# Taylor–Aris dispersion: limits and scaling

## Statement

A dilute solute of constant diffusivity $D$ is carried along an unbounded straight channel by a steady axial flow $u(\mathbf r)$, where $\mathbf r$ is the transverse position. The walls reflect the solute, and the solute does not alter the flow. Each particle obeys the overdamped Langevin equations

$$dX=u(\mathbf r)\,dt+\sqrt{2D}\,dW,\qquad d\mathbf r=\sqrt{2D}\,d\mathbf W_\perp ,$$

with independent standard Wiener processes $W$ and $\mathbf W_\perp$. At $t=0$ the particles lie at $X=0$, spread uniformly over the cross-section. Angle brackets denote the cross-section average, $\mathrm E$ the ensemble average, and $U=\langle u\rangle$, $v=u-U$.

The distribution of $X$ is the normalised cross-section-averaged concentration. Its mean is $Ut$, and at long times it approaches a Gaussian whose variance $\sigma^2$ grows as $2D_{\rm eff}t$, with

$$D_{\rm eff}=D+\int_0^\infty C(t)\,dt,\qquad C(t)=\mathrm E\big[v(\mathbf r(0))\,v(\mathbf r(t))\big].\tag{1}$$

Let $\rho$ be the distance from the axis in units of the tube radius $a$, and $y$ the distance from one plate in units of the full gap $h$.

| Flow | $u$ | Péclet number Pe | $D_{\rm eff}$ |
|---|---|---|---|
| Tube | $2U(1-\rho^2)$ | $Ua/D$ | $D(1+\mathrm{Pe}^2/48)$ |
| Fixed plates | $6Uy(1-y)$ | $Uh/D$ | $D(1+\mathrm{Pe}^2/210)$ |
| Couette, one wall moving at $V$ | $Vy$ | $Vh/D$ | $D+V^2h^2/(120D)$ |

## Scaling and limits

Write $\ell$ for $a$ or $h$, and $U_0$ for $U$, or for $V$ in Couette flow. The five quantities $\sigma,t,\ell,U_0,D$ involve two dimensions, so they form three groups: $\sigma/\ell$, $\mathrm{Pe}=U_0\ell/D$ and $\tau=Dt/\ell^2$. The dynamics separates them as

$$\frac{\sigma^2}{\ell^2}=2\tau+\mathrm{Pe}^2F(\tau).\tag{2}$$

The function $F$ depends on the profile $w=v/U_0$ and has the limiting forms

$$F=A\tau^2-\tfrac13B\tau^3+o(\tau^3)\qquad(\tau\to0),\tag{3}$$

$$F=2(K\tau-M)+R,\qquad 0<R\le 2e^{-\lambda_1\tau}M.\tag{4}$$

The constants, with the crossovers $\mathrm{Pe}_*$ and $\tau_2$ defined below, are:

| | Tube | Fixed plates | Couette |
|---|---|---|---|
| $w$ | $1-2\rho^2$ | $6y(1-y)-1$ | $y-1/2$ |
| $A$ | $1/3$ | $1/5$ | $1/12$ |
| $B$ | $8$ | $12$ | $1$ |
| $K$ | $1/48$ | $1/210$ | $1/120$ |
| $M$ | $1/720$ | 1/8400 | 17/20160 |
| $\lambda_1$ | 14.7 | $\pi^2$ | $\pi^2$ |
| $\mathrm{Pe}_*$ | 6.93 | 14.5 | 11.0 |
| $\tau_2$ | $1/8$ | $1/21$ | $1/5$ |

**Péclet number.** Equations (2) and (4) give $D_{\rm eff}=D(1+K\,\mathrm{Pe}^2)$, whose two terms are equal at $\mathrm{Pe}_*=K^{-1/2}$. For $\mathrm{Pe}\ll\mathrm{Pe}_*$ the leading term is $D$, with relative correction $K\,\mathrm{Pe}^2$. For $\mathrm{Pe}\gg\mathrm{Pe}_*$ it is $KU_0^2\ell^2/D$, with relative correction $1/(K\,\mathrm{Pe}^2)$.

**Time.** The molecular term $2\tau$ meets the ballistic term $A\,\mathrm{Pe}^2\tau^2$ at $\tau_1$, and the ballistic term meets the Taylor term $2\tau K\,\mathrm{Pe}^2$ at $\tau_2$:

$$\tau_1=\frac{2}{A\,\mathrm{Pe}^2},\qquad \tau_2=2\,(K/A),\qquad \frac{\tau_2}{\tau_1}=\left(\frac{\mathrm{Pe}}{\mathrm{Pe}_*}\right)^2 .$$

For $\mathrm{Pe}\gg\mathrm{Pe}_*$ there are therefore three regimes.

| Regime | Range | Leading $\sigma^2$ | Relative corrections |
|---|---|---|---|
| Molecular | $\tau\ll\tau_1$ | $2Dt$ | $\tau/\tau_1$ |
| Ballistic | $\tau_1\ll\tau\ll\tau_2$ | $AU_0^2t^2$ | $\tau_1/\tau-(B/A)\,\tau/3$ |
| Taylor | $\tau\gg\tau_2$ | $2KU_0^2\ell^2t/D$ | $1/(K\,\mathrm{Pe}^2)-M/(K\tau)$ |

For $\mathrm{Pe}<\mathrm{Pe}_*$ the molecular term is the larger one in (2) at every $t>0$, because (4) implies $F\le2\tau K$.

Well above $\mathrm{Pe}_*$ the variance follows the molecular, ballistic and Taylor terms in turn, and its slope on logarithmic axes changes from 1 to 2 near $\tau_1$ and back to 1 near $\tau_2$. The figure shows (2) for a tube at Pe = 333, where $\tau_1$ = 5.40 × 10⁻⁵ and $\tau_2=1/8$, with $F$ summed over the first six modes of the series (6) derived below.

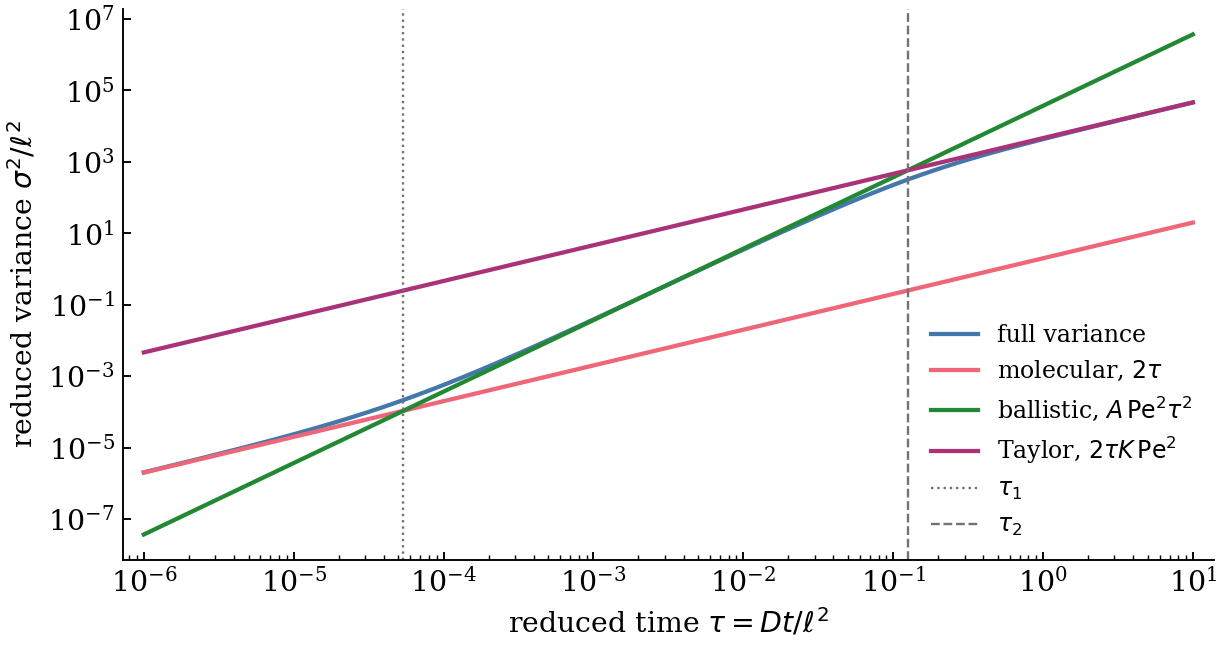

**Diffusivity.** At fixed $U_0$ and $\ell$, the sum $D+KU_0^2\ell^2/D$ has its minimum $2\sqrt K\,U_0\ell$ at $\mathrm{Pe}=\mathrm{Pe}_*$. Each larger value of $D_{\rm eff}$ belongs to two diffusivities,

$$D=\tfrac12\left[D_{\rm eff}\pm\sqrt{D_{\rm eff}^2-4KU_0^2\ell^2}\right],$$

and the minus sign applies for $\mathrm{Pe}>\mathrm{Pe}_*$.

## Proof

**Variance.** The uniform distribution is stationary for reflected Brownian motion, so $v(\mathbf r(t))$ is a stationary process of zero mean. Integrating the Langevin equation gives $X-Ut=\int_0^t v\,ds+\sqrt{2D}\,W(t)$. The two terms are independent, hence

$$\sigma^2=2Dt+2\int_0^t(t-s)\,C(s)\,ds .\tag{5}$$

From here on, gradients are taken in units of $\ell$. Let $\phi_n$ solve $-\nabla^2\phi_n=\lambda_n\phi_n$ with zero normal derivative at the wall and $\langle\phi_m\phi_n\rangle=\delta_{mn}$. Between plates, $\phi_n=\sqrt2\cos n\pi y$ and $\lambda_n=n^2\pi^2$ for $n\ge1$. In the tube $w$ is axisymmetric, so the modes needed are $\phi_n=J_0(\beta_n\rho)/J_0(\beta_n)$, with $\lambda_n=\beta_n^2$ and $\beta_n$ the positive zeros of the Bessel function $J_1$.

Expand $w=\sum_{n\ge1}w_n\phi_n$; the constant mode is absent because $\langle w\rangle=0$. The transverse diffusion equation damps each mode by $e^{-\lambda_n\tau}$, so

$$C=U_0^2\sum_n w_n^2e^{-\lambda_n\tau}.$$

Inserting this in (5) gives (2), with

$$F(\tau)=2\sum_n\frac{w_n^2}{\lambda_n^2}\left(\lambda_n\tau-1+e^{-\lambda_n\tau}\right).\tag{6}$$

**Short times.** For $z\ge0$ the difference $z^2/2-(z-1+e^{-z})$ lies between $0$ and $z^3/6$, and its ratio to $z^3/6$ tends to 1 as $z\to0$. Dominated convergence then turns (6) into (3), where Parseval's relation gives the finite sums

$$A=\sum_n w_n^2=\langle w^2\rangle,\qquad B=\sum_n\lambda_nw_n^2=\langle(\nabla w)^2\rangle .$$

**Long times.** The function $\chi=\sum_n w_n\phi_n/\lambda_n$ solves $-\nabla^2\chi=w$ with zero normal derivative and $\langle\chi\rangle=0$. The three terms of (6) give (4), with

$$K=\sum_n\frac{w_n^2}{\lambda_n}=\langle w\chi\rangle,\qquad M=\sum_n\frac{w_n^2}{\lambda_n^2}=\langle\chi^2\rangle,\qquad R=2\sum_n\frac{w_n^2}{\lambda_n^2}e^{-\lambda_n\tau}.$$

The bound on $R$ follows from $\lambda_n\ge\lambda_1$. Since $\int_0^\infty C\,dt=KU_0^2\ell^2/D$, this proves (1). Integrating the equation for $\chi$ twice gives

$$\chi_{\rm tube}=\frac{2-6\rho^2+3\rho^4}{24},\qquad \chi_{\rm plates}=\frac{y^2(1-y)^2}{2}-\frac1{60},\qquad \chi_{\rm Couette}=\frac{y^2}{4}-\frac{y^3}{6}-\frac1{24}.$$

The averages $\langle f\rangle=2\int_0^1f\rho\,d\rho$ for the tube and $\int_0^1f\,dy$ for plates yield the tabulated $A$, $B$, $K$ and $M$.

**Gaussian shape.** Itô's formula for $\chi$ along a path, with Wiener processes in the time $\tau$, gives

$$\frac{X-Ut}{\ell}=\mathrm{Pe}\,[\chi(0)-\chi(\tau)]+\sqrt2\int_0^\tau\left(dW+\mathrm{Pe}\,\nabla\chi\cdot d\mathbf W_\perp\right).$$

The first term is bounded. The second is a martingale with bounded integrand, and the transverse motion is ergodic. By the martingale central limit theorem it tends to a Gaussian of variance $2(1+\mathrm{Pe}^2\langle(\nabla\chi)^2\rangle)\tau$. Integration by parts gives $\langle(\nabla\chi)^2\rangle=K$, in agreement with (1).

## Methanol in water by Taylor dispersion

Let the spatial variance in a tube be read at $t=L/U$, when the centre of the pulse has travelled a distance $L$; then $\tau=L/(a\,\mathrm{Pe})$. The leading Taylor term defines an apparent diffusivity $D_{\rm app}=U^2a^2t/(24\sigma^2)$. By (2) and (4),

$$\frac{D}{D_{\rm app}}=1+\frac{48}{\mathrm{Pe}^2}-\frac1{15\tau}+\frac{24R}{\tau},\qquad 0<\frac{24R}{\tau}\le\frac{e^{-\lambda_1\tau}}{15\tau}.\tag{7}$$

Axial diffusion lowers $D_{\rm app}$, and the finite transit time raises it. The ratio (7) differs from 1 by less than a tolerance $\varepsilon$ when $48/\mathrm{Pe}^2$ and $1/(15\tau)$ are both below $\varepsilon$, that is, when

$$\sqrt{48/\varepsilon}<\mathrm{Pe}<15\,\varepsilon L/a .$$

This window exists for $L/a>\sqrt{48}/(15\,\varepsilon^{3/2})$. The two corrections cancel at $\mathrm{Pe}=(720L/a)^{1/3}$.

Dilute methanol in water is modelled by a solute with an assumed diffusivity $D$ = 1.5 × 10⁻⁹ m²/s, and the following results belong to this model. Take $a$ = 0.25 mm, $L$ = 10 m and $U$ = 2 mm/s, so that Pe = 333.

The crossovers $\tau_1$ and $\tau_2$ fall at 2.25 ms and 5.21 s, and the transit takes 5000 s. The pulse is therefore in the Taylor regime, with $D_{\rm eff}$ = 3.47 × 10⁻⁶ m²/s and $\sigma$ = 18.6 cm.

The table evaluates (7) at several speeds without its last term, which is at most 1.2 × 10⁻⁹ in these rows.

| $U$ (mm/s) | Pe | $\tau$ | $48/\mathrm{Pe}^2$ | $1/(15\tau)$ | $D_{\rm app}/D$ |
|---|---|---|---|---|---|
| 0.02 | 3.33 | 12000 | 4.32 | 5.56 × 10⁻⁶ | 0.1880 |
| 0.2 | 33.3 | 1200 | 0.0432 | 5.56 × 10⁻⁵ | 0.9586 |
| 2 | 333 | 120 | 4.32 × 10⁻⁴ | 5.56 × 10⁻⁴ | 1.0001 |
| 20 | 3330 | 12 | 4.32 × 10⁻⁶ | 0.00556 | 1.0056 |
| 200 | 3.33 × 10⁴ | 1.20 | 4.32 × 10⁻⁸ | 0.0556 | 1.0588 |

The first row lies below the crossover $\mathrm{Pe}_*$, which is reached at 0.0416 mm/s. For $\varepsilon$ = 0.01 the window runs from 0.416 to 36 mm/s, and it closes when $L$ is reduced to 11.5 cm. At the full length the two corrections cancel at 1.84 mm/s.